# Range gain and noise dip of a stepped-barrier pixel

## Counting the variables

**Lecturer:** A pixel in a furnace-viewing camera collects photoelectrons at a constant mean rate $f$ during an exposure $T$. Its well holds $N$ electrons. Until time $t_1$ a lowered barrier spills everything above $aN$, with $0<a<1$. Then the barrier rises, and the well may fill to $N$. Take Poisson arrivals, a sharp spill level, no dark charge and, until we add it, no read noise. What can the answer depend on?

**Student:** On $f$, $T$, $t_1$, $a$ and $N$. That is five variables, so I expect a messy answer.

**Lecturer:** Time is the one dimension among them, because $N$ is a count. Four dimensionless groups remain: $a$, $N$ and
$$\phi=\frac{fT}{N},\qquad u=\frac{t_1}{T}.$$
I also write $\varepsilon=1-u$ for the fraction of the exposure left after the step. For large $N$ the relative fluctuations vanish, and the filled fraction of the well is
$$y=\min(u\phi,\,a)+\varepsilon\phi ,$$
until it reaches 1. So the mean response contains three groups. The fourth, $N$, enters with the noise.

## The range gain and its threshold

**Student:** Without the step, $y=\phi$ and the pixel saturates at $\phi=1$. With it, I get a knee at $\phi_k=a/u$. Above the knee $y=a+\varepsilon\phi$, so saturation comes at
$$G=\frac{1-a}{\varepsilon}=\frac{1-a}{1-t_1/T}.$$
But if $t_1$ is early, this falls below 1. How can a raised barrier cost me range?

**Lecturer:** It can't. Rewrite the result as
$$G-1=\frac{u-a}{1-u}.$$
If $u\le a$, the knee would lie at $\phi_k\ge1$, where the unclipped charge has already filled the well. The gain is then 1. The formula for $G$ applies for $u>a$, and $u=a$ is the first crossover.

Just past it, put $u=a+\delta$ with small positive $\delta$. Then
$$G=1+\frac{\delta}{1-a}+O(\delta^2),\qquad \phi_k=1-\frac{\delta}{a}+O(\delta^2),$$
and the clipped branch has width
$$G-\phi_k=\frac{\delta}{a(1-a)}+O(\delta^2).$$

## Why more charge can mean less signal

**Student:** Now the noise. Above the knee the well holds more charge than below it. Surely the signal-to-noise ratio keeps rising?

**Lecturer:** The ratio of total charge to noise does not tell you how well you know $f$. The clipped part is $aN$ whatever the rate. Refer the noise to the input and define the signal-to-noise power
$$\mathcal R=\frac{f^2\,(d\langle Q\rangle/df)^2}{\operatorname{Var}Q},$$
where $Q$ is the final charge in electrons.

Below the knee, $\langle Q\rangle=fT$ and $\operatorname{Var}Q=fT$, hence $\mathcal R=fT$. Above it, $\langle Q\rangle=aN+f\varepsilon T$. The clipped charge doesn't fluctuate, so $\operatorname{Var}Q=f\varepsilon T$ and $\mathcal R=f\varepsilon T$. At the knee the power therefore drops by
$$D=\frac{1}{\varepsilon}=\frac{T}{T-t_1}=\frac{G}{1-a}.$$
Since $a>0$, the drop factor exceeds the range gain.

**Student:** A discontinuity from Poisson arrivals? I don't believe it.

**Lecturer:** Rightly so. The jump belongs to the limit of large $N$, taken before the rate approaches the knee from either side. At finite $N$, let $X$ be the number of arrivals before $t_1$, with mean $\mu=ft_1$, and let $C=aN$ be an integer. For a Poisson variable,
$$\frac{d}{d\mu}\langle g(X)\rangle=\langle g(X+1)-g(X)\rangle .$$
With $g=\min(X,C)$ the bracket is 1 for $X<C$ and 0 otherwise. Hence
$$\frac{1}{T}\frac{d\langle Q\rangle}{df}=u\,P(X<C)+\varepsilon .$$
The slope changes smoothly. Its two terms are equal when $P(X<C)=\varepsilon/u$. In the Gaussian limit, with $\mu=C+z\sqrt C$, this reads
$$\tfrac12\operatorname{erfc}\!\left(\frac{z}{\sqrt2}\right)=\frac{\varepsilon}{u}.$$
For $u>2/3$ the right-hand side is below $\tfrac12$, so $z>0$ and the crossover lies a relative distance $z/\sqrt{aN}$ above the knee. "Just above the knee" means far enough above it that $P(X<C)\ll\varepsilon/u$, yet close to the knee on the scale of $f$ itself.

**Student:** Then near threshold the smearing could swallow the whole clipped branch.

**Lecturer:** Compare the widths. The branch has width $\delta/[a(1-a)]$, and one standard deviation of smearing is $1/\sqrt{aN}$ near $\phi=1$. They match at
$$\delta\simeq(1-a)\sqrt{a/N}.$$
For smaller $\delta$ the separate branch is not resolved.

## Small and large parameters

**Student:** Give me the limits, then. What happens as the step moves towards the end of the exposure?

**Lecturer:** Keep $a$ and $N$ fixed and let $\varepsilon\to0$. The knee and the number of informative electrons just above it are
$$\phi_k=a(1+\varepsilon+\dots),\qquad n_k=\frac{aN\varepsilon}{1-\varepsilon}=aN\varepsilon(1+\varepsilon+\dots).$$
Halving $\varepsilon$ doubles both $G$ and $D$, and to leading order it halves $n_k$. In the sharp-clip formula $\mathcal R=n_k$ just above the knee, so the power reaches 1 at $\varepsilon=1/(1+aN)$.

For an early step, $u\ll1$, a gain needs $a<u$. Then
$$G=1+(u-a)(1+u+\dots),\qquad D=1+u+u^2+\dots$$
Both the gain and the dip become weak.

**Student:** And if I lower $a$ instead? I get more range without touching $D$.

**Lecturer:** Yes: at fixed $u$, $G=D(1-a)$ approaches $D$ as $a\to0$. But $n_k$ is proportional to $a$, so the power just above the knee vanishes too. At the other end, as $a\to u$, the gain falls linearly to 1.

There is a crossover in between. At the top of the range $\mathcal R=(1-a)N$, while just below the knee $\mathcal R=aN/u$. The upper branch regains the pre-knee value if
$$a\le\frac{u}{1+u}=\frac12-\frac{\varepsilon}{4}+O(\varepsilon^2).$$

**Student:** You have kept read noise out of it. That seems convenient.

**Lecturer:** Add an independent read noise of $r$ electrons rms. For $n$ informative electrons the power becomes $n^2/(n+r^2)$. With $n_T=aN/u$ just below the knee and $n_k=\varepsilon n_T$ just above,
$$D_r=D\,\frac{1+r^2/n_k}{1+r^2/n_T}.$$
For small $r$,
$$D_r=D\left[1+(1-\varepsilon)\frac{r^2}{n_k}+\dots\right],$$
and for large $r$, $D_r\to D^2$. The crossover on the upper branch is $r^2=n_k$, where read noise and shot noise contribute equal variance.

## The best clip level for a given range

**Student:** Suppose the furnace dictates $G$. Which $a$ should I pick?

**Lecturer:** Let the criterion be the lowest shot-limited power on the upper branch. It occurs at the knee, since $\mathcal R$ rises with $f$ there. Substitute $\varepsilon=(1-a)/G$:
$$n_k=N\,\frac{a(1-a)}{g+a},\qquad g=G-1.$$
Setting the derivative with respect to $a$ to zero gives $a^2+2ga-g=0$, whose positive root is
$$a_*=\sqrt{g^2+g}-g,\qquad n_k(a_*)=N(1-2a_*).$$
For large gain $a_*=\tfrac12-1/(8g)+\dots$, and for small gain $a_*=\sqrt g-g+\dots$. The change of regime is around $g=1$, where the two terms under the root are equal.

## Numbers for the furnace camera

**Student:** Now put in $a$ = 0.8 and $t_1/T$ = 0.999.

**Lecturer:** Take an exposure of 10 ms, an assumed well of 10000 electrons and an assumed read noise of 2 electrons. The last two belong to a model pixel. The interval after the step lasts 0.010 ms.

| Quantity | Value |
|---|---|
| Range gain $G$ | 200 |
| Shot-limited drop $D$ | 1000 |
| Largest rate without step | 1.00 × 10⁶ s⁻¹ |
| Largest rate with step | 2.00 × 10⁸ s⁻¹ |
| $\mathcal R$ just below knee, shot-limited | 8008 |
| $\mathcal R$ just above knee, shot-limited | 8.01 |
| $\mathcal R$ at top of range, shot-limited | 2000 |
| Drop with read noise, $D_r$ | 1499 |
| Smearing crossover above knee (Gaussian limit) | 3.5 % |
| $\varepsilon$ at which $n_k=1$ | 1.25 × 10⁻⁴ |

**Student:** So the power never gets back to its pre-knee value.

**Lecturer:** Correct for this setting, because $a$ exceeds $u/(1+u)$ = 0.4997. If you keep the same $G$ but use $a_*$ = 0.4994, the step must move to $t_1/T$ = 0.9975. The shot-limited minimum then rises from 8.01 to 12.5.

Compare the shot-limited power with the power at a read noise of 2 electrons, both plotted against $\phi$ in the sharp-clip limit for the original setting, $a$ = 0.8, $t_1/T$ = 0.999 and $N$ = 10000. Read noise deepens the drop at the knee but hardly matters at the top of the range. Neither curve climbs back to the marked pre-knee level before the well fills at $\phi=G$.

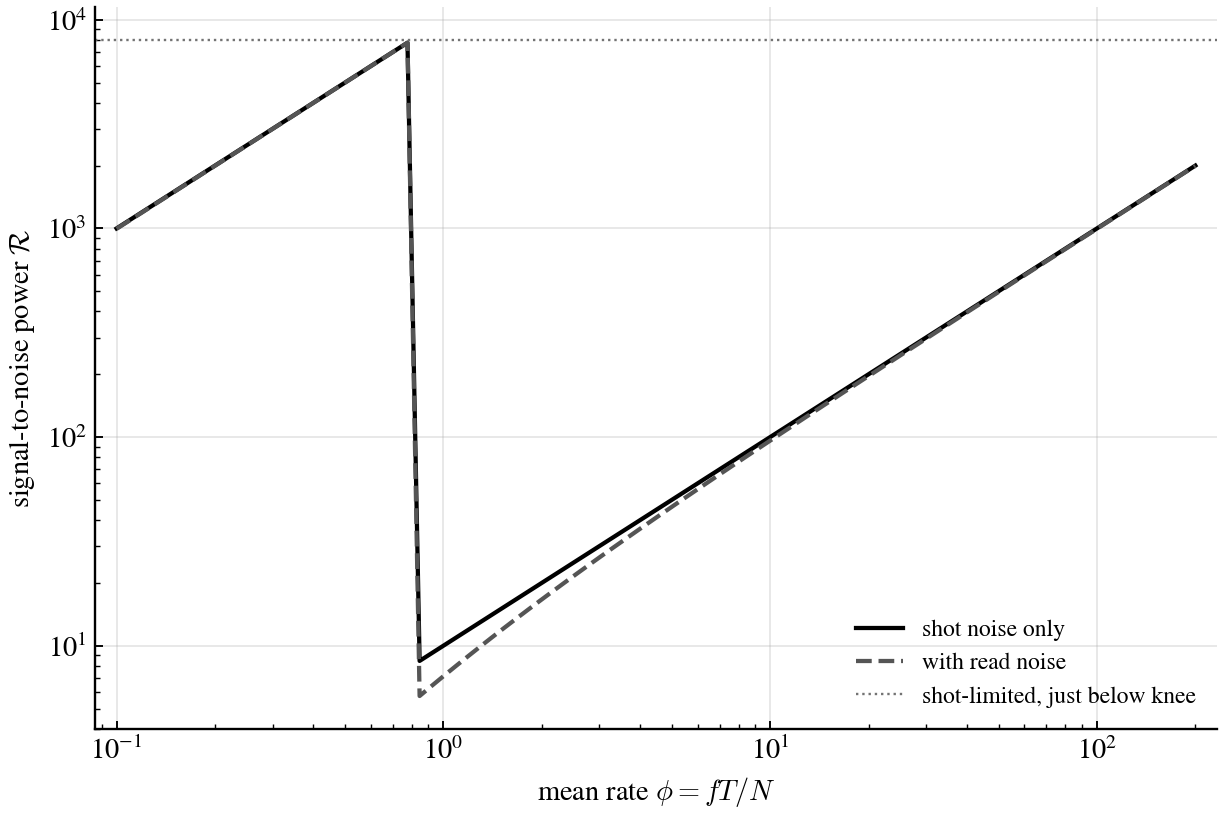

**Student:** A furnace operator wants temperatures, not electrons.

**Lecturer:** Then add a narrow band at 650 nm, thermal emission with an emissivity independent of temperature, and fixed optics and quantum efficiency. Planck's law gives
$$f\propto\frac{1}{e^x-1},\qquad x=\frac{hc}{\lambda k_B\Theta},$$
with temperature $\Theta$. Let the pixel without the step saturate at $\Theta_1$ = 1200 K, and call the corresponding value $x_1$. The new limit follows from
$$x_2=\ln\!\left(1+\frac{e^{x_1}-1}{G}\right),\qquad \Theta_2=\frac{hc}{\lambda k_Bx_2},$$
which gives $\Theta_2$ = 1684 K.

**Student:** A flux gain of 200 buys a much smaller factor in temperature. And the dip?

**Lecturer:** Differentiate the same law: $d\ln f/d\ln\Theta=x/(1-e^{-x})$. To first order in the flux error, the shot-limited temperature error is
$$\sigma_\Theta=\frac{\Theta\,(1-e^{-x})}{x\sqrt{\mathcal R}}.$$
At the knee, 1186 K, it jumps from 0.710 K to 22.4 K, a factor $\sqrt D$. At the top of the range it is 2.86 K. The step extends the scale upward, and the largest temperature error of the clipped branch sits at its lower end.